# Feedback balance in minima hopping

**The rules.** Minima hopping moves among the local minima of a potential-energy surface under the control of two positive parameters, a kinetic energy $K=E_{\rm kin}$ and a threshold $D=E_{\rm diff}$. An *attempt*, or escape, is a molecular-dynamics run started from the current minimum with kinetic energy $K$, followed by a relaxation. It ends in the same minimum, in an old one (a different minimum already in the history list) or in a new one. Then $K$ is multiplied by $b_1>1$, $b_2>1$ or $0<b_3<1$, respectively. The list holds the starting minimum and every minimum found since, accepted or not.

An attempt that ends in an old or a new minimum is followed by a *decision*. Let $\Delta E$ be the energy of this candidate minus that of the current minimum. The candidate is accepted if $\Delta E<D$ and rejected otherwise, and $D$ is multiplied by $0<a_1<1$ on acceptance and by $a_2>1$ on rejection. The five factors are constants, and neither parameter is reset or clipped. We count attempts by $N$ and decisions by $n$.

**The statement.** When the feedback is stationary, the accepted fraction $f$ of the decisions and the fractions $P$ of the attempts with each outcome obey

$$f=\frac{\ln a_2}{\ln(a_2/a_1)},\qquad P_{\rm same}\ln b_1+P_{\rm old}\ln b_2+P_{\rm new}\ln b_3=0. \tag{1}$$

For $a_1a_2=1$ the accepted fraction is one half, and for $b_1=b_2=1/b_3$ half the escapes find new minima.

## Notes on the threshold

**1. At "stationary": what has to stand still?** Logarithms turn the repeated multiplication into a sum. Put

$$u=-\ln a_1>0,\qquad v=\ln a_2>0,\qquad L=u+v=\ln(a_2/a_1).$$

If $n_a$ of the first $n$ decisions are acceptances, then $D_n=D_0\,a_1^{n_a}a_2^{\,n-n_a}$, whatever their order. Hence

$$\ln\frac{D_n}{D_0}=-n_au+(n-n_a)v=nv-n_aL. \tag{2}$$

Divide by $nL$ and solve for the observed fraction $f_n=n_a/n$:

$$f_n=f-\frac{\ln(D_n/D_0)}{nL},\qquad f=\frac vL=\frac{\ln a_2}{\ln(a_2/a_1)}. \tag{3}$$

This is a counting identity, valid for each run on any landscape. It shows that $f_n\to f$ if and only if $n^{-1}\ln(D_n/D_0)\to0$, and we take this limit as the meaning of "stationary". The threshold itself changes at every decision. If it stays between positive bounds $D_{\min}$ and $D_{\max}$, then $|f_n-f|\le\ln(D_{\max}/D_{\min})/(nL)$.

**2. At "one half".** The fraction $f=v/(u+v)$ depends on the factors through the ratio $u/v$. It equals $1/2$ when $u=v$, that is, when $a_1a_2=1$. Any other target $0<f<1$ is set by $a_1=a_2^{-(1-f)/f}$. Raising both factors to the same positive power changes the step size $L$ and leaves the target unchanged.

**3. Is there a threshold at which to settle?** Equation (3) leaves this open, so we add a premise for notes 3 to 7. The differences $\Delta E$ are independent draws from a fixed continuous distribution function $F$, strictly increasing at positive argument. A candidate is then accepted with probability $F(D)$. The step $\delta$ of $\ln D$ is $-u$ with this probability and $+v$ otherwise, so its mean at given $D$ is

$$m=-uF(D)+v\,[1-F(D)]=L\,[f-F(D)]. \tag{4}$$

As $D$ runs from zero to infinity, $F(D)$ rises from $F(0)$ to 1. A positive root $D^*$, with $F(D^*)=f$, therefore exists if and only if $F(0)<f$, and it is unique. The feedback seeks the $f$-quantile of the energy differences, which for $a_1a_2=1$ is their median.

The number $F(0)$ is the probability of a downhill candidate, and a positive threshold accepts every such candidate. If $F(0)>f$, the law of large numbers keeps $f_n$ above $f$ by a finite margin at large $n$. By (2), $D$ then falls geometrically to zero, and the accepted fraction tends to $F(0)$ instead of $f$.

**4. Does the run reach the balance?** Let $F(0)<f$ and $y=\ln(D/D^*)$, and let angle brackets denote averages over runs with a given start $y_0$. Squaring $y_{n+1}=y_n+\delta_n$ and averaging gives

$$\langle y_{n+1}^2\rangle=\langle y_n^2\rangle+2\langle y_n\,m(y_n)\rangle+\langle\delta_n^2\rangle. \tag{5}$$

By (4), $m$ is negative for $y>0$ and positive for $y<0$, so the middle term cannot be positive. The last term is at most $s^2$, where $s=\max(u,v)$. Induction gives $\langle y_n^2\rangle\le y_0^2+ns^2$. Insert $\ln(D_n/D_0)=y_n-y_0$ in (3) and use the triangle inequality for root-mean-square values:

$$\sqrt{\langle(f_n-f)^2\rangle}\le\frac{|y_0|+\sqrt{y_0^2+ns^2}}{nL}. \tag{6}$$

The right side tends to zero. The accepted fraction thus converges to $f$ in mean square, from any starting threshold and for any step size.

**5. How fast, and how tightly?** For this note replace $F$ by its tangent in $y$, namely $F=f+gy$ with $g=D^*F'(D^*)$, and assume $0<Lg<1$. Then $m=-Lgy$, so that

$$\langle y_{n+1}\rangle=(1-Lg)\langle y_n\rangle$$

and the mean decays as $e^{-n/\tau}$. Once it has decayed, $\langle F\rangle=f$ and $\langle\delta^2\rangle=fu^2+(1-f)v^2=uv$. Equal second moments on the two sides of (5) require $2Lg\,\sigma^2=uv$, where $\sigma^2$ is the stationary variance of $y$. With $uv=f(1-f)L^2$, the linearised model gives

$$\tau=-\frac1{\ln(1-Lg)},\qquad \sigma^2=\frac{f(1-f)L}{2g}. \tag{7}$$

As $L\to0$ at fixed $f$, the product $\tau\sigma^2$ tends to $f(1-f)/(2g^2)$. In this limit a smaller variance is paid for by a proportionally longer response time.

**6. The distribution without the tangent.** Take $u=v=s$ and $F(0)<1/2$, and start on the ladder $D_k=D^*a_2^k$, where the integer $k$ now labels a rung. Write $F_k=F(D_k)$, and let $\pi_k$ be the stationary probability of rung $k$. Each decision moves the threshold by one rung. The total probability at or below rung $k$ stays constant when the upward and downward flows match:

$$\pi_k(1-F_k)=\pi_{k+1}F_{k+1}. \tag{8}$$

The solution can be normalised, because $\pi_{k+1}/\pi_k\to0$ as $k\to\infty$ and $\pi_k/\pi_{k+1}\to F(0)/[1-F(0)]<1$ as $k\to-\infty$. Summing (8) over $k$ gives $1-\langle F\rangle=\langle F\rangle$, with averages now taken over $\pi_k$. Hence $\langle F\rangle=1/2$, in agreement with (3).

**7. Why balance the logarithm and not the multiplier?** Setting the mean multiplier to one, $pa_1+(1-p)a_2=1$, gives $p=(a_2-1)/(a_2-a_1)$. For $a_1=1/a_2$ this is $a_2/(1+a_2)$, which exceeds $1/2$. By (2), a run that accepted this fraction would drive $D$ to zero.

To see what $p$ measures, multiply (8) by $D_k=D_{k+1}/a_2$ and sum. The result is $\langle D\rangle-\langle DF\rangle=\langle DF\rangle/a_2$, or

$$\frac{\langle DF\rangle}{\langle D\rangle}=\frac{a_2}{1+a_2}.$$

Thus $p$ is the acceptance probability weighted by the threshold. The weight favours high thresholds, at which acceptance is more probable.

## Notes on the kinetic energy

**8. At the second relation.** After $N$ attempts with outcome counts $N_{\rm same}$, $N_{\rm old}$ and $N_{\rm new}$,

$$K_N=K_0\,b_1^{N_{\rm same}}b_2^{N_{\rm old}}b_3^{N_{\rm new}}.$$

Take the logarithm, divide by $N$, and write each count over $N$ as a fraction $P$:

$$P_{\rm same}\ln b_1+P_{\rm old}\ln b_2+P_{\rm new}\ln b_3=\frac1N\ln\frac{K_N}{K_0}. \tag{9}$$

The second relation in (1) is the case in which the right side tends to zero.

The three fractions sum to one, so the balance leaves one of them free. Let $r=P_{\rm same}/(P_{\rm same}+P_{\rm old})$, and define $\ln\bar b=r\ln b_1+(1-r)\ln b_2$. The balance becomes $(1-P_{\rm new})\ln\bar b+P_{\rm new}\ln b_3=0$, whence

$$P_{\rm new}=\frac{\ln\bar b}{\ln(\bar b/b_3)}. \tag{10}$$

For $b_1\ne b_2$ this depends on the landscape through $r$. Since it increases with $\bar b$, it lies between its values for $\bar b=b_1$ and $\bar b=b_2$.

**9. At "half the escapes": half of what?** For $b_1=b_2=b$ the ratio $r$ drops out. If also $b_3=1/b$, the left side of (9) is $(1-2P_{\rm new})\ln b$, and

$$P_{\rm new}=\frac12-\frac{\ln(K_N/K_0)}{2N\ln b}. \tag{11}$$

The half refers to all attempts, including those that fall back into the same minimum. Among the attempts that reach a different minimum, the new ones have the share $1/[2(1-P_{\rm same})]$ at balance.

Suppose that each attempt finds a new minimum with a probability $p_{\rm new}(K)$ that is a fixed, continuous, strictly increasing function of $K$ and crosses $1/2$ at $K^*$. Notes 4 and 5 then apply with $(D,a_1,a_2,F)$ replaced by $(K,1/b,b,p_{\rm new})$, and $P_{\rm new}\to1/2$ in mean square.

**10. At "new minima": the supply can run out.** On a landscape with $M$ minima, $N_{\rm new}\le M-1$. For the factors of (11),

$$K_N=K_0\,b^{\,N-2N_{\rm new}}\ge K_0\,b^{\,N-2(M-1)}.$$

As $N\to\infty$, therefore, $P_{\rm new}\to0$ and $K$ grows without bound. On a finite landscape the value $1/2$ describes a stretch of the run over which $|\ln(K_N/K_0)|\ll N\ln b$. If the run is stopped when $K$ first exceeds a ceiling $K_{\max}\ge K_0$, the inequality limits its length to

$$N\le2(M-1)+\left\lfloor\frac{\ln(K_{\max}/K_0)}{\ln b}\right\rfloor+1. \tag{12}$$

## Illustration: a model search over SnO₂(110) reconstructions

**The cell.** Rutile SnO₂ has lattice constants $a_{\rm lat}$ = 4.73735 Å and $c_{\rm lat}$ = 3.1864 Å (compiled room-temperature values, Hiroi 2015). The (110) plane has the periods $c_{\rm lat}$ along $[001]$ and $\sqrt2\,a_{\rm lat}$ along $[1\bar10]$. A $4\times1$ cell therefore has the area $A=4\sqrt2\,a_{\rm lat}c_{\rm lat}$ = 85.4 Å². Take a slab of fixed composition with one face free to reconstruct, so that $\Delta E/A$ is a difference in surface energy. Choose $a_2=1/a_1$ = 1.05 and $b_1=b_2=1/b_3=b$ = 1.05. The landscape statistics below are assumed, and the results belong to this model.

**The threshold.** Let the energy differences, independently of $K$, follow

$$F(\Delta E)=\frac1{1+e^{-(\Delta E-\mu)/w}},$$

with an assumed median $\mu$ = 0.7 eV and an assumed width $w$ = 0.5 eV. Put $\lambda=\mu/w$. The downhill probability is $F(0)=1/(1+e^\lambda)$ = 0.198, below $1/2$, so the balance is reached. Solving $F(D^*)=f$ gives

$$D^*=\mu+w\ln\frac f{1-f}.$$

At $f=1/2$ this is 0.700 eV per cell, or 0.131 J/m². The slope is $g=D^*f(1-f)/w$ = 0.350, and (7) gives $\tau$ = 28.8 decisions and $\sigma$ = 0.187.

For the distribution of note 6, $(1-F_k)/F_k=\exp[-\lambda(a_2^k-1)]$. By (8), this is the ratio of $\pi_{k+1}F_{k+1}$ to $\pi_kF_k$. Summing the geometric series in the exponent gives

$$\pi_k\propto\frac1{F_k}\exp\left[\lambda\left(k-\frac{a_2^k-1}{a_2-1}\right)\right].$$

Numerical summation over the rungs yields a standard deviation of $y$ of 0.190, an acceptance probability $\langle F\rangle$ = 0.5000, and a weighted probability $\langle DF\rangle/\langle D\rangle$ = 0.5122.

If $a_1$ is lowered at fixed $a_2$, the condition $F(0)<f$ reads $u<ve^\lambda$. The root $D^*$ thus disappears when $a_1$ reaches $\exp(-ve^\lambda)$ = 0.820.

The long-run accepted fraction follows the target $f$ of (1) down to this value of $a_1$ and then stays at $F(0)$ = 0.198, while the target keeps falling. The figure shows both against $a_1$, at fixed $a_2$ = 1.05, $\mu$ = 0.7 eV and $w$ = 0.5 eV. Where the curves separate, downhill candidates alone exceed the target, so $D$ falls geometrically to zero and the feedback is not stationary.

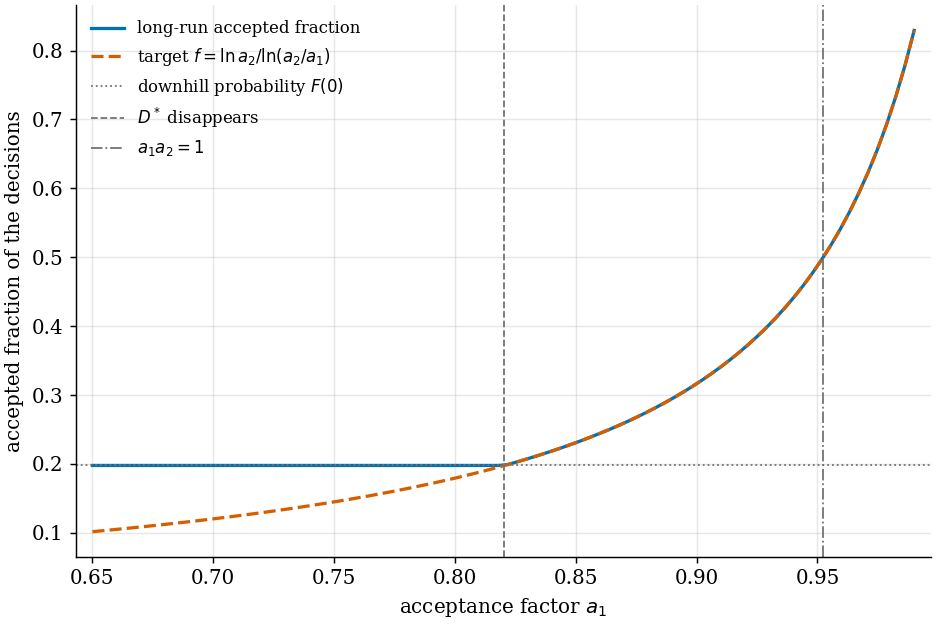

**The kinetic energy.** Let an attempt leave the current minimum with probability $1-e^{-K/K_b}$, with an assumed scale $K_b$ = 2 eV. Let a minimum so reached be new with an assumed constant probability $q$ = 0.7, which presupposes an unlimited supply. Then $p_{\rm new}=q(1-e^{-K/K_b})$. This crosses $1/2$ provided $q>1/2$, at

$$K^*=K_b\ln\frac{2q}{2q-1},$$

which is 2.51 eV. The slope of note 5 becomes $(K^*/K_b)(q-1/2)$ = 0.251, and the response time is 40.4 attempts.

Old and new outcomes have probabilities in the ratio $(1-q):q$ at every $K$. With $P_{\rm new}=1/2$, the long-run fractions are $P_{\rm old}=(1-q)/(2q)$ = 0.214 and $P_{\rm same}=1-1/(2q)$ = 0.286. A fraction $1/(2q)$ of the attempts leads to a decision, and half of the decisions are acceptances, so the search makes $1/(4q)$ = 0.357 accepted hops per attempt.

If the cell instead has an assumed total of $M$ = 500 minima, a run started at $K_0=K^*$ with a ceiling of 10 eV stops, by (12), after at most 1027 attempts.